# Spin resonance of interacting electrons in a Si/SiGe quantum well at odd filling

## Problem

A Si/SiGe quantum well holds a two-dimensional electron gas with two occupied conduction-band valleys. The filling factor $\nu$ counts filled Landau sublevels, each with one spin and one valley state. It is set by the field component $B_\perp$ normal to the well, while the Zeeman energy is set by the total field $B$.

**Given conditions**

- Sheet density: $n$ = 1.2 × 10¹¹ cm⁻².
- State 1: $\nu=1$, field normal to the well.
- State 2: $\nu=3$, same total field $B$ as in state 1, with the sample tilted to reduce $B_\perp$.
- Period of a spatially modulated magnetic drive, used in part 4: $a$ = 1000 nm.

**Material value and model parameters**

- Relative permittivity: $\varepsilon_r$ = 11.7, the compiled value for Si at 300 K (Ioffe Institute). The model uses it for the whole stack.
- Assumed isotropic $g$-factor: $g$ = 2.00.
- Assumed in-plane effective mass: $m^*$ = 0.19 $m_e$.
- Assumed Rashba coefficient, used in part 5: $\alpha$ = 0.005 meV nm.
- Assumed barrier $g$-factor and probability of finding an electron in the barrier, used in part 5: $g_b$ = 1.95 and $p$ = 0.03.

In state 1 the lowest spin-down sublevel is filled. In state 2 three of the four sublevels of the lowest Landau level are filled, and the empty one has spin up. Both are taken as the ground states.

**Tasks**

1. Find the fields, the tilt angle and the Coulomb energy scales.
2. Derive the energy of the uniform spin-flip mode with interactions included.
3. Find its frequency and relative line strength in both states.
4. For $\nu=1$, compare this energy with the cost of a widely separated spin-flip pair, and find the mode frequency under the modulated drive.
5. Show how spin-orbit coupling and a position-dependent $g$ change the result.

## Conventions

The electron charge is $-e$ with $e>0$. Spin operators are dimensionless, so $s_z=\pm\tfrac12$, and the spin axis $z$ points along the total field. The Zeeman term is $+g\mu_B B\,s_z$ per electron. With $g>0$, spin down has the lower energy, and

$$E_Z=g\mu_B B>0 .$$

The total spin is $\mathbf S=\sum_i\mathbf s_i$, with $S_\pm=S_x\pm iS_y$. The operator $S_+$ turns spins from down to up with equal amplitude for every electron, so it has wavevector zero.

## Solution

### 1. Fields and Coulomb scales

One sublevel holds $eB_\perp/h$ electrons per area. Hence

$$B_\perp=\frac{nh}{\nu e},\qquad \ell=\sqrt{\frac{\hbar}{eB_\perp}} ,$$

where $\ell$ is the magnetic length. With $\theta$ measured between the field and the well normal, $B_\perp=B\cos\theta$.

For state 1, $B=B_\perp$ = 4.96 T and $\ell$ = 11.5 nm. For state 2, $B_\perp$ = 1.65 T and $\ell$ = 19.9 nm. Equal total fields require $\cos\theta=1/3$, so $\theta$ = 70.5 degrees.

Define the Coulomb constant

$$C=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}.$$

The interaction scale $C/\ell$ is 10.7 meV in state 1 and 6.17 meV in state 2. It falls by the factor $\sqrt3$ because $\ell\propto B_\perp^{-1/2}$.

In state 1 the cyclotron energy is $\hbar\omega_c=\hbar eB_\perp/m^*$ = 3.02 meV. The Coulomb scale is larger, so a derivation that treats the interaction as a small perturbation of the Landau levels has no basis here. The next step needs no such assumption.

### 2. The Larmor theorem

Write the many-electron Hamiltonian as

$$H=\sum_i\left[T(\boldsymbol\pi_i)+U(\mathbf r_i)\right]+\frac12\sum_{i\ne j}v(\mathbf r_i,\mathbf r_j)+E_ZS_z,$$

with $\boldsymbol\pi=\mathbf p+e\mathbf A$. Here $T$ is the kinetic energy, $U$ contains the well and disorder potentials, and $v$ is the electron-electron interaction. Valley operators may appear in these terms. The premises are that $T$, $U$ and $v$ contain no spin operator, and that $g$ and $B$ are the same for all electrons.

Every term except the last commutes with $\mathbf S$. This includes the orbital action of the in-plane field, which enters through $\mathbf A$. It also includes a nonparabolic $T$, provided that $T$ is independent of spin. The last term gives, through $[S_z,S_+]=S_+$,

$$\boxed{[H,S_+]=E_ZS_+ }.$$

Let $|0\rangle$ be the ground state with energy $E_0$. Acting with the commutator on it yields

$$HS_+|0\rangle=(E_0+E_Z)\,S_+|0\rangle .$$

If $S_+|0\rangle$ is not zero, it is an eigenstate at the bare Zeeman energy above the ground state. Neither the filling nor the interaction strength enters.

To find when the state is nonzero, use the adjoint relation $[H,S_-]=-E_ZS_-$. A nonzero $S_-|0\rangle$ would have energy $E_0-E_Z$, below the ground state at the same electron number. This is a contradiction, so $S_-|0\rangle=0$. Then $[S_+,S_-]=2S_z$ gives

$$\langle0|S_-S_+|0\rangle=-2\langle S_z\rangle=N_\downarrow-N_\uparrow .$$

The mode therefore exists whenever the ground state has a net spin polarisation, and this polarisation sets its strength.

A uniform transverse microwave field couples to $S_x=(S_++S_-)/2$, or to the corresponding combination for $S_y$. From the ground state it can create $S_+|0\rangle$ and no other state, so the absorption line lies at $E_Z$.

**A two-spin check.** Take $H=-J\,\mathbf s_1\cdot\mathbf s_2+E_Z(s_{1z}+s_{2z})$ with ferromagnetic exchange $J>0$. The state $|{\downarrow\downarrow}\rangle$ has energy $-J/4-E_Z$. Flipping spin 1 alone gives $|{\uparrow\downarrow}\rangle$, whose mean energy is $+J/4$, so the mean cost is $E_Z+J/2$. The uniform flip gives $|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle$, which has energy $-J/4$ and costs $E_Z$. The exchange energy drops out because the two spins remain in a triplet.

### 3. Frequency and strength at both fillings

The resonance frequency is

$$f=\frac{E_Z}{h}=\frac{g\mu_BB}{h}.$$

In state 1, $E_Z$ = 0.575 meV and $f$ = 139 GHz. State 2 has the same total field, so it has the same $E_Z$ and the same $f$, although its filling and Coulomb scale differ.

The strengths are different. At $\nu=1$ all $N$ electrons are spin down, so $N_\downarrow-N_\uparrow=N$. At $\nu=3$ two sublevels are spin down and one is spin up, so $N_\downarrow-N_\uparrow=N/3$. At equal density and drive, the integrated transition strength in state 2 is one third of that in state 1.

### 4. Exchange gap and spin wave at $\nu=1$

This part uses a narrower model: a well of zero thickness, electrons projected onto the lowest Landau level, a uniform neutralising background, no disorder and a valley-independent interaction $v(r)=C/r$ that conserves valley. In view of the energies in part 1, the projection is a premise of the model. It is not implied by the data.

**A widely separated pair.** Remove one electron from the filled spin-down level and place it far away in the empty spin-up level of the same valley. The removed electron loses its exchange binding $X$. In the new level it gains none, since exchange acts between equal spins.

To find $X$, use the symmetric gauge. Of the lowest-level orbitals, only the one with zero angular momentum is nonzero at the origin. The one-body density matrix of the filled level therefore has the magnitude

$$|D(\mathbf r,0)|=\frac{1}{2\pi\ell^2}e^{-r^2/4\ell^2}.$$

All orbitals have equal exchange binding by magnetic translation symmetry. With $n=1/(2\pi\ell^2)$,

$$X=\frac1n\int d^2r\,|D(\mathbf r,0)|^2\frac Cr
=\frac{C}{\ell^2}\int_0^\infty e^{-r^2/2\ell^2}dr
=\sqrt{\frac\pi2}\,\frac C\ell .$$

Numerically, $X$ = 13.4 meV. The separated pair costs $E_Z+X$ = 14.0 meV. Written as an effective $g$-factor, $(E_Z+X)/(\mu_BB)$ is 48.6, compared with the bare value 2.00.

**A spin flip with wavevector $\mathbf q$.** In the lowest Landau level the position reduces to the guiding centre $\mathbf R$, whose components satisfy $[R_x,R_y]=\pm i\ell^2$, with the sign set by the field direction. Define

$$\rho_{\mathbf k}=\sum_ie^{i\mathbf k\cdot\mathbf R_i},\qquad
S_{\mathbf q}=\sum_ie^{i\mathbf q\cdot\mathbf R_i}s_{+,i}.$$

Apart from constants, the projected interaction is

$$H_v=\frac12\int\frac{d^2k}{(2\pi)^2}\,\frac{2\pi C}{k}\,e^{-k^2\ell^2/2}\,\rho_{\mathbf k}\rho_{-\mathbf k}.$$

The filled level is uniform and has no other state of the same spin and valley to move into. Thus $\rho_{\mathbf k}|0\rangle=0$ for $\mathbf k\ne0$. The guiding-centre commutator then gives

$$\rho_{\mathbf k}\rho_{-\mathbf k}S_{\mathbf q}|0\rangle
=[\rho_{\mathbf k},[\rho_{-\mathbf k},S_{\mathbf q}]]|0\rangle
=4\sin^2\!\left(\frac{\ell^2(k_xq_y-k_yq_x)}2\right)S_{\mathbf q}|0\rangle .$$

Use $4\sin^2(x/2)=2(1-\cos x)$ and average over the direction of $\mathbf k$. The average of the cosine is the Bessel function $J_0(kq\ell^2)$, so

$$E(q)=E_Z+C\int_0^\infty dk\,e^{-k^2\ell^2/2}\left[1-J_0(kq\ell^2)\right].$$

The integral yields

$$E(q)=E_Z+X\left[1-e^{-q^2\ell^2/4}I_0\!\left(\frac{q^2\ell^2}4\right)\right],$$

where $I_0$ is the modified Bessel function.

At $q=0$ the sine vanishes for every $\mathbf k$, and $E(0)=E_Z$, as the theorem requires. For $q\to\infty$ the energy tends to $E_Z+X$, the cost of the separated pair. The attraction between the flipped electron and the hole cancels the exchange loss at $q=0$. For small $q\ell$ the leading increase is $Xq^2\ell^2/4$.

The spin-flip energy starts at $E_Z$ and is still 1.3 meV below the separated-pair cost at $q\ell=8$. The curve is $E(q)$ in the projected model at $\nu=1$, with $B$ = 4.96 T, $g$ = 2.00 and $\varepsilon_r$ = 11.7 held fixed, and the horizontal lines mark $E_Z$ and $E_Z+X$.

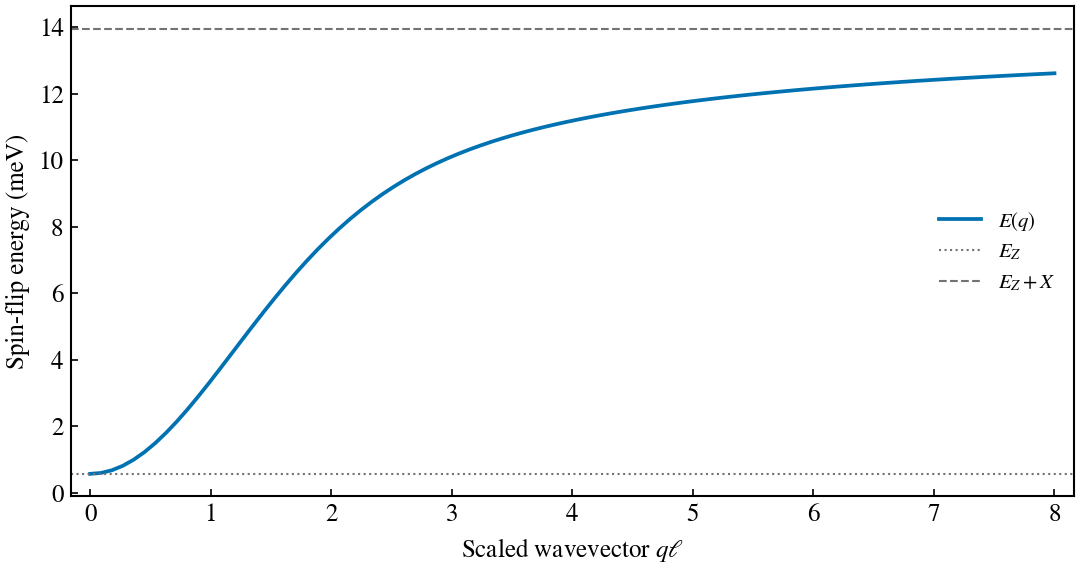

**The modulated drive.** A drive of period $a$ has $q=2\pi/a$, so $q\ell$ = 0.0724. The spin-wave formula gives an energy increase of 0.0175 meV and a mode frequency of 143 GHz. The uniform drive gives 139 GHz. Within this model, an interaction shift appears because the drive is nonuniform.

### 5. When the premises are broken

**Spin-orbit coupling.** One electron is enough to show the effect. Take a field normal to the well, a parabolic mass $m^*$ and the Rashba term

$$H_R=\frac\alpha\hbar(\sigma_x\pi_y-\sigma_y\pi_x),$$

where $\sigma_x$ and $\sigma_y$ are Pauli matrices. With the field along $+z$, $[\pi_x,\pi_y]=-i\hbar^2/\ell^2$, and the Landau-level lowering operator is $b=\ell(\pi_x-i\pi_y)/(\sqrt2\hbar)$. Substitution gives

$$H_R=\frac{\sqrt2\,\alpha}{\ell}\left(i\sigma_+b-i\sigma_-b^\dagger\right),\qquad \sigma_\pm=\frac{\sigma_x\pm i\sigma_y}2 .$$

The state $|0,\downarrow\rangle$ is unaffected. The state $|0,\uparrow\rangle$ couples to $|1,\downarrow\rangle$, which lies higher by $\hbar\omega_c-E_Z$. Diagonalising this pair gives the spin-flip energy

$$E_{so}=\frac{\hbar\omega_c+E_Z}2-\sqrt{\left(\frac{\hbar\omega_c-E_Z}2\right)^2+\frac{2\alpha^2}{\ell^2}} .$$

For $\alpha=0$ and $\hbar\omega_c>E_Z$ this is $E_Z$. For nonzero $\alpha$ it is lower. With the assumed parameters at the field of state 1, the frequency decreases by 3.72 × 10⁴ Hz.

**A position-dependent $g$.** Now omit spin-orbit coupling and let the Zeeman term be $\mu_BB\sum_ig(\mathbf r_i)s_{z,i}$. The commutator becomes

$$[H,S_+]=\mu_BB\sum_ig(\mathbf r_i)s_{+,i},$$

which is no longer proportional to $S_+$. The state $S_+|0\rangle$ need not be an eigenstate, but its mean excitation energy follows from the commutator:

$$\bar E=\frac{\langle0|S_-[H,S_+]|0\rangle}{\langle0|S_-S_+|0\rangle}.$$

For the fully polarised state at $\nu=1$, a spin raised on electron $i$ must be lowered on the same electron to return to $|0\rangle$. The numerator is therefore $\mu_BB\sum_i\langle g(\mathbf r_i)\rangle$, and the denominator is $N$. With $g$ in the well and $g_b$ in the barrier,

$$\bar E=\mu_BB\left[(1-p)g+p\,g_b\right].$$

The mean frequency $\bar E/h$ is 138.82 GHz, compared with 138.92 GHz for uniform $g$. The interaction affects this mean through the barrier probability $p$ and adds no separate exchange term.

## Results

| Quantity | Value |
|---|---|
| Total field in both states | 4.96 T |
| Tilt angle at $\nu=3$ | 70.5 degrees |
| Uniform spin-flip energy in both states | 0.575 meV |
| Uniform resonance frequency in both states | 139 GHz |
| Strength at $\nu=3$ relative to $\nu=1$ | 1/3 |
| Separated-pair energy at $\nu=1$, projected model | 14.0 meV |
| Frequency with modulated drive at $\nu=1$, projected model | 143 GHz |